# Solution key: polyphotolysis with incomplete esterification

## Question

A ballast molecule has $n$ hydroxyl groups. Each was esterified with diazonaphthoquinone (DNQ) independently, with probability $x$, where $0<x<1$. During exposure each DNQ group survives independently with probability $m$, so $m$ is the remaining DNQ fraction: $m=1$ before exposure, $m=0$ after complete photolysis. In this model a molecule inhibits dissolution as long as it carries at least one intact DNQ group.

1. Find $F(m)$, the fraction of all ballast molecules that carry no intact DNQ.
2. Find the local order $q=\dfrac{d\ln F}{d\ln(1-m)}$ at fixed $n$ and $x$, for $0\le m<1$, and its limit as $m\to1$.
3. Evaluate $F$ and $q$ for trihydroxybenzophenone, $n=3$, with $x$ = 0.90 and $m$ = 0.95.

The population is taken as large, so that fractions equal probabilities.

## An attempt that is wrong

**This attempt is wrong, and so is its answer.** Its quantities carry the subscript w.

A molecule that starts with $k$ DNQ groups loses all of them with probability $(1-m)^k$. The number $k$ is binomially distributed. Summing over the esterified molecules gives

$$F_w=\sum_{k=1}^{n}\binom nk x^k(1-x)^{n-k}(1-m)^k. \tag{W1}$$

By the binomial theorem,

$$F_w=(1-xm)^n-(1-x)^n. \tag{W2}$$

Differentiation with respect to $\ln(1-m)$ gives

$$q_w=\frac{nx(1-m)(1-xm)^{n-1}}{(1-xm)^n-(1-x)^n}. \tag{W3}$$

As $m\to1$, numerator and denominator both approach $nx(1-m)(1-x)^{n-1}$, so $q_w\to1$. For the stated values the attempt reports

- $F_w$ = 0.00205,
- $q_w$ = 1.39,
- a first-order response at the start of exposure.

## The symptom

Set $m=0$. Every DNQ group is gone, so every molecule is without intact DNQ and the fraction must be 1. Line (W2) gives instead

$$F_w(0)=1-(1-x)^n,$$

which is 0.999 here. A fraction $(1-x)^n$ = 0.00100 of the molecules is missing.

The other end shows which molecules they are. At $m=1$ line (W2) gives $F_w=0$, as if every molecule inhibited before exposure. Yet a molecule has no ester at all with probability $(1-x)^n$, and such a molecule never inhibits.

Dividing $F_w$ by $1-(1-x)^n$ does not mend the result. The quotient equals 1 at $m=0$, but it is still zero at $m=1$, and a constant divisor leaves the order $q_w$ unchanged. The quotient describes the molecules that started with at least one ester, whereas the question asks about all ballast molecules.

## The faulty line

The fault is the lower limit $k=1$ in **(W1)**. The sum must start at $k=0$. A molecule with no ester is without intact DNQ with certainty, so the omitted term is

$$\binom n0x^0(1-x)^n\cdot1=(1-x)^n.$$

Lines (W2) and (W3) follow correctly from (W1) and inherit its fault.

## The mended derivation

**Part 1.** With the term $k=0$ restored, the binomial theorem gives

$$F=\sum_{k=0}^{n}\binom nk(1-x)^{n-k}\,[x(1-m)]^k=[1-x+x(1-m)]^n,$$

$$\boxed{F=(1-xm)^n}$$

A count by sites confirms it. A site carries intact DNQ if it was esterified and its ester survived, which has probability $xm$. All $n$ independent sites lack intact DNQ with probability $(1-xm)^n$. The end values are $F(0)=1$ and $F(1)=(1-x)^n$, as required.

**Part 2.** Put $u=1-m$. Then $1-xm=1-x+xu$ and $\ln F=n\ln(1-x+xu)$. Since $d/d\ln u=u\,d/du$,

$$q=u\,\frac{nx}{1-x+xu},$$

$$\boxed{q=\frac{nx(1-m)}{1-xm}}$$

The distance from the order $n$ is

$$n-q=\frac{n(1-x)}{1-xm}>0,$$

so $q<n$ for every $x<1$. As $m\to1$ the numerator of $q$ vanishes while its denominator tends to $1-x>0$, hence $q\to0$. Moreover,

$$\frac{dq}{du}=\frac{nx(1-x)}{(1-x+xu)^2}>0,$$

so $q$ rises during exposure from 0 towards its value $nx$ at $m=0$. That final value is 2.70 here. With complete esterification, $x=1$, the same formula gives $q=n$ for all $m<1$.

**Part 3.** For $n=3$, $x$ = 0.90 and $m$ = 0.95:

- $F$ = 0.00305,
- $q$ = 0.931.

## Why the slip changes the order

Each term of the sum for $F$ is proportional to $u^k$, and $u\,d(u^k)/du=k\,u^k$. The order is therefore the mean of $k$, the initial number of esters, taken over the molecules that now carry no intact DNQ:

$$q=\frac{\sum_k k\,\binom nk x^k(1-x)^{n-k}u^k}{\sum_k\binom nk x^k(1-x)^{n-k}u^k}.$$

Molecules with $k=0$ add nothing to the numerator but do add to the denominator. Leaving them out restricts the mean to $k\ge1$, so $q_w$ cannot fall below 1. The correct order does fall below 1. Setting $q=1$ gives

$$1-m=\frac{1-x}{x(n-1)},$$

which for the present values is reached at $m$ = 0.944. At larger $m$, that is, at an earlier stage of exposure, $q<1$.

## Size of the error

The difference $F-F_w=(1-x)^n$ does not depend on $m$. Both fractions thus have the same derivative with respect to $\ln(1-m)$, and their orders are related by

$$\frac{q_w}{q}=\frac{F}{F_w}=\frac{1}{1-r^n},\qquad r=\frac{1-x}{1-xm}.$$

At $m$ = 0.95 the attempt understates $F$ by 32.8 percent of the correct value and overstates $q$ by 48.8 percent. It places the response above first order, while the correct order is below 1.

The table follows the error through the exposure for $n=3$ and $x$ = 0.90.

| $m$ | $F$ | $F_w$ (wrong) | $q$ | $q_w$ (wrong) |
|---|---|---|---|---|
| 0.99 | 0.00130 | 2.95 × 10⁻⁴ | 0.248 | 1.09 |
| 0.95 | 0.00305 | 0.00205 | 0.931 | 1.39 |
| 0.50 | 0.166 | 0.165 | 2.45 | 2.47 |

Because $r$ increases with $m$ and tends to 1 as $m\to1$, the ratio $q_w/q$ grows without bound towards the unexposed state. There the correct order tends to 0 and the wrong one to 1: the unesterified molecules form a constant background in $F$, which dominates as the contribution of photolysis goes to zero.

The two orders nearly coincide late in the exposure, on the right, and separate towards the unexposed state on the left, where the correct $q$ falls through 1 towards 0 while the wrong $q_w$ levels off at 1. Both are plotted against the photolysed fraction $1-m$ on a logarithmic axis, with $n=3$ and $x$ = 0.90 held fixed.

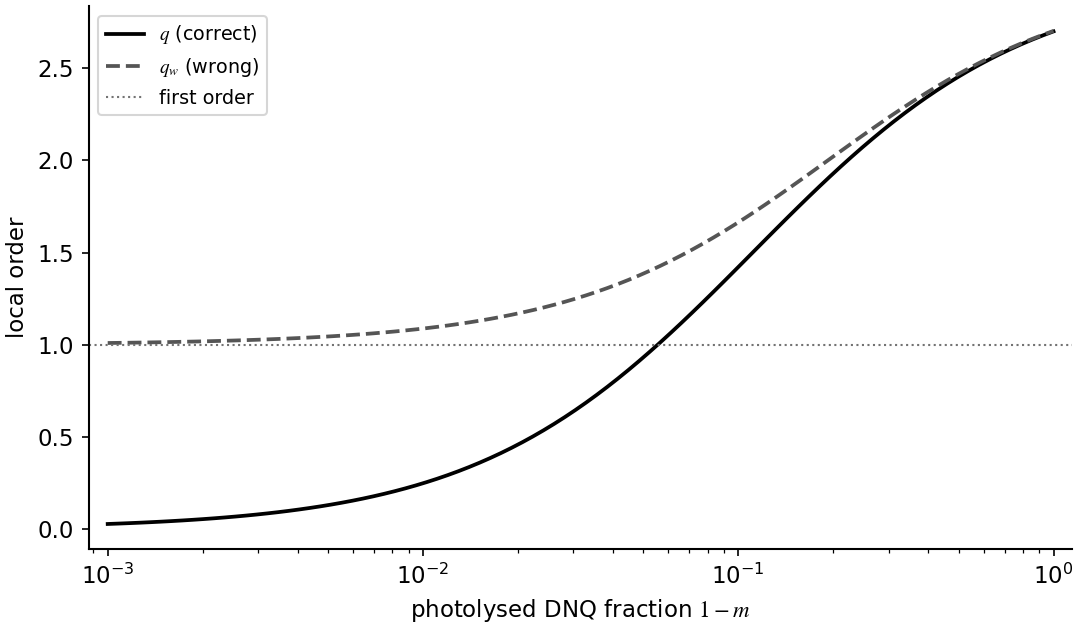

